# Pressure and bulk modulus of the free electron gas: hold $N$ fixed, not $E_F$

The pressure of a closed sample is a volume derivative of its energy at fixed electron number. The attempt marked **wrong** below takes that derivative at fixed Fermi energy, and ends with a negative pressure and a vanishing bulk modulus.

## Model and conventions

Take $N$ electrons of free-electron mass $m$, with two spin states and energies $\varepsilon=\hbar^2k^2/2m$, at zero temperature. They occupy a periodic box of side $L$ and volume $V=L^d$, with $d=1,2,3$. The jellium background keeps the system neutral, and all Coulomb energy is left out, so the ground-state energy $E$ is kinetic. We take $N$ large at given density $n=N/V$ and replace sums over $\mathbf k$ by integrals.

Pressure, bulk modulus and chemical potential are defined by

$$P=-\left(\frac{\partial E}{\partial V}\right)_N,\qquad B=-V\left(\frac{\partial P}{\partial V}\right)_N,\qquad \mu=\left(\frac{\partial E}{\partial N}\right)_V. \tag{1}$$

Let $\omega_d$ be the volume of the unit ball. Filling all states up to $k_F$, with $E_F=\hbar^2k_F^2/2m$, gives

$$n=\frac{2\omega_dk_F^d}{(2\pi)^d}=A_dE_F^{d/2},\qquad A_d=2\omega_d\left(\frac{m}{2\pi^2\hbar^2}\right)^{d/2}. \tag{2}$$

The energy per electron is the average of $\varepsilon$ over the filled ball:

$$\frac EN=\frac{\hbar^2}{2m}\,\frac{\int_0^{k_F}k^{d+1}\,dk}{\int_0^{k_F}k^{d-1}\,dk}=\frac{d}{d+2}\,E_F. \tag{3}$$

Define $r_s$ by $\omega_d(r_sa_0)^d=1/n$, with $a_0$ the Bohr radius. In one dimension the length per electron is thus $2r_sa_0$. With $1\,\mathrm{Ry}=\hbar^2/2ma_0^2$, Eqs. (2) and (3) give:

| $d$ | $\omega_d$ | $k_Fr_sa_0$ | $E/N$ in Ry |
|---|---|---|---|
| 3 | $4\pi/3$ | $(9\pi/4)^{1/3}$ | 2.21$/r_s^2$ |
| 2 | $\pi$ | $\sqrt2$ | $1/r_s^2$ |
| 1 | $2$ | $\pi/4$ | $\pi^2/(48r_s^2)$ |

## The attempt (wrong)

**This attempt is wrong. Its results carry the subscript w and are not to be reused.**

*Step 1.* Insert $N=A_dVE_F^{d/2}$ into Eq. (3):

$$E=\frac{d}{d+2}\,A_d\,V\,E_F^{1+d/2}. \tag{W1}$$

*Step 2.* "The Fermi energy is a constant of the material, so the volume enters as a prefactor." Differentiate:

$$P_{\rm w}=-\frac{d}{d+2}\,A_dE_F^{1+d/2}=-\frac{d}{d+2}\,nE_F. \tag{W2}$$

*Step 3.* "This pressure contains no $V$." Differentiate again:

$$B_{\rm w}=-V\,\frac{\partial P_{\rm w}}{\partial V}=0. \tag{W3}$$

The wrong conclusion is that the gas pulls its walls inward and offers no resistance to compression.

## The symptom

**The pressure has the wrong sign.** Each component of an allowed wave vector is an integer multiple of $2\pi/L$, so every level scales as $L^{-2}=V^{-2/d}$. A common factor preserves the order of the levels, and the same states stay occupied when the box grows. Hence $E\propto V^{-2/d}$ for a closed sample, and

$$PV=\frac2d\,E>0. \tag{4}$$

Expansion lowers the energy, so the gas pushes outward. The attempt gives $P_{\rm w}V=-E$ and fails this scaling test.

**The attempt also contradicts itself.** By Eq. (2), line (W2) says $P_{\rm w}\propto-n^{1+2/d}$. Squeezing a closed sample raises $n$ and would change this pressure, whereas line (W3) says that it does not change.

## The faulty line

Line (W1) is correct. **The fault is in (W2)**, which evaluates $-(\partial E/\partial V)_{E_F}$ where Eq. (1) requires $-(\partial E/\partial V)_N$.

By Eq. (2), fixing $E_F$ fixes the density. Enlarging the box by $\delta V$ then brings in $\delta N=n\,\delta V$ new electrons. They enter at the Fermi level, so each adds the energy $\mu=E_F$. The chain rule separates their contribution from the mechanical work:

$$\left(\frac{\partial E}{\partial V}\right)_{E_F}=\left(\frac{\partial E}{\partial V}\right)_N+\mu\left(\frac{\partial N}{\partial V}\right)_{E_F}=-P+nE_F.$$

Therefore

$$P_{\rm w}=P-nE_F. \tag{5}$$

The attempt has counted the energy of the added electrons as work done on the gas.

Line (W3) repeats the slip. The pressure is a function of density, and the density stays constant along a path of fixed $E_F$. Even the correct pressure would give a zero derivative along that path, because nothing is being compressed.

## The mended derivation

Eliminate $E_F$ before differentiating. Equation (2) gives $E_F=(N/A_dV)^{2/d}$, and Eq. (3) becomes

$$E(N,V)=\frac{d}{d+2}\,A_d^{-2/d}\,N^{1+2/d}\,V^{-2/d}. \tag{6}$$

The derivative with respect to $N$ returns $\mu=E_F$, as used above. The derivative with respect to $V$ at fixed $N$ gives $P=(2/d)E/V$, in agreement with Eq. (4). This pressure scales as $V^{-1-2/d}$, so $B=(1+2/d)P$. For the noninteracting gas at zero temperature and large $N$, the results are

$$\boxed{\frac EN=\frac{d}{d+2}E_F,\qquad P=\frac{2}{d+2}\,nE_F,\qquad B=\frac2d\,nE_F.} \tag{7}$$

To work at fixed $E_F=\mu$, differentiate the grand potential $\Phi=E-\mu N$ instead of the energy. Its differential is $\mathrm d\Phi=-P\,\mathrm dV-N\,\mathrm d\mu$, and Eqs. (2) and (3) give

$$\Phi=-\frac{2}{d+2}\,A_dV\mu^{1+d/2},\qquad P=-\left(\frac{\partial\Phi}{\partial V}\right)_\mu=\frac{2}{d+2}\,n\mu.$$

The term $-\mu N$ removes the energy of the added electrons. For the modulus the density has to vary. Since $\mathrm dP/\mathrm d\mu=n$ and $\mu\propto n^{2/d}$,

$$B=n\,\frac{\mathrm dP}{\mathrm dn}=n^2\,\frac{\mathrm d\mu}{\mathrm dn}=\frac2d\,nE_F.$$

Both routes give Eq. (7).

## Size of the error for aluminium

Comparing (W2) with Eq. (7) gives $P_{\rm w}/P=-d/2$ at any density. Reversing the sign by hand would therefore hide the slip in two dimensions, while leaving half the correct pressure in one dimension and $3/2$ of it in three.

Model the conduction electrons of Al as a three-dimensional free gas at $r_s$ = 2.07. Then $n$ = 1.82 × 10²³ cm⁻³, $E_F$ = 11.7 eV and $E/N$ = 0.516 Ry = 7.02 eV. The slip leaves these three values untouched, since it enters with the volume derivative.

| Quantity | Wrong (fixed $E_F$) | Mended (fixed $N$) | Wrong minus mended |
|---|---|---|---|
| Pressure in GPa | −204 | 136 | −340 |
| Bulk modulus in GPa | 0 | 227 | −227 |

The pressure error is $-nE_F$, as Eq. (5) requires, and its magnitude is $5/2$ times the correct pressure. The bulk modulus is lost entirely.

A finite expansion shows the same bookkeeping. Multiply the volume by $1+\eta$, with $\eta$ = 0.01, and count energy per electron originally present. At fixed $N$ the energy falls by 46.4 meV. At fixed $E_F$ it rises by 70.2 meV. The two final states differ by 116.6 meV, which to first order in $\eta$ is the energy of the added electrons, $\eta E_F$ = 117.0 meV.

Compared with the energy at fixed $N$, which falls on expansion and curves upward ($P>0$, $B>0$), the energy at fixed $E_F$ rises along a straight line ($P_{\rm w}<0$, $B_{\rm w}=0$). The figure shows both changes per original electron against $\eta$, starting from the three-dimensional gas at $r_s$ = 2.07. Adding $\eta E_F$ to the fixed-$N$ curve makes it tangent to the straight line at $\eta=0$, so the added electrons account for the whole difference in slope, as Eq. (5) states.

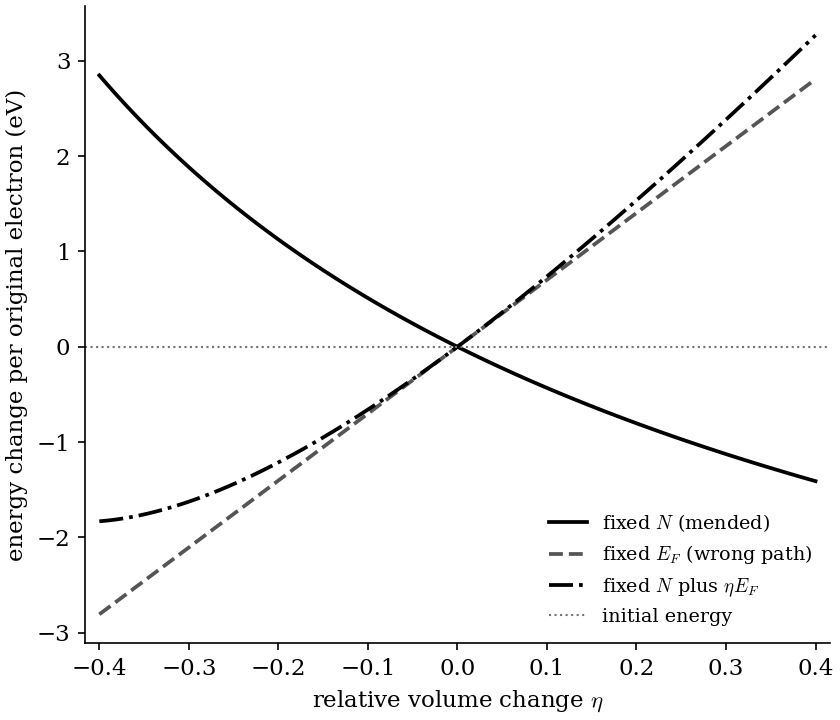

For the solid itself, the compiled room-temperature elastic constants listed by Blaschke are $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa. In a cubic crystal, a small strain $e$ along each of the three axes produces a normal stress $(C_{11}+2C_{12})e$ and a relative volume change $3e$. Thus

$$B_{\rm Al}=\frac{C_{11}+2C_{12}}{3},$$

which is 75.9 GPa. The free-gas modulus is 2.99 times this value, and the wrong answer of zero lies closer to it than the mended one does. Closeness to the compiled modulus therefore cannot decide which derivative is right. The scaling test of Eq. (4) does decide it, because it follows from the premises of the model itself.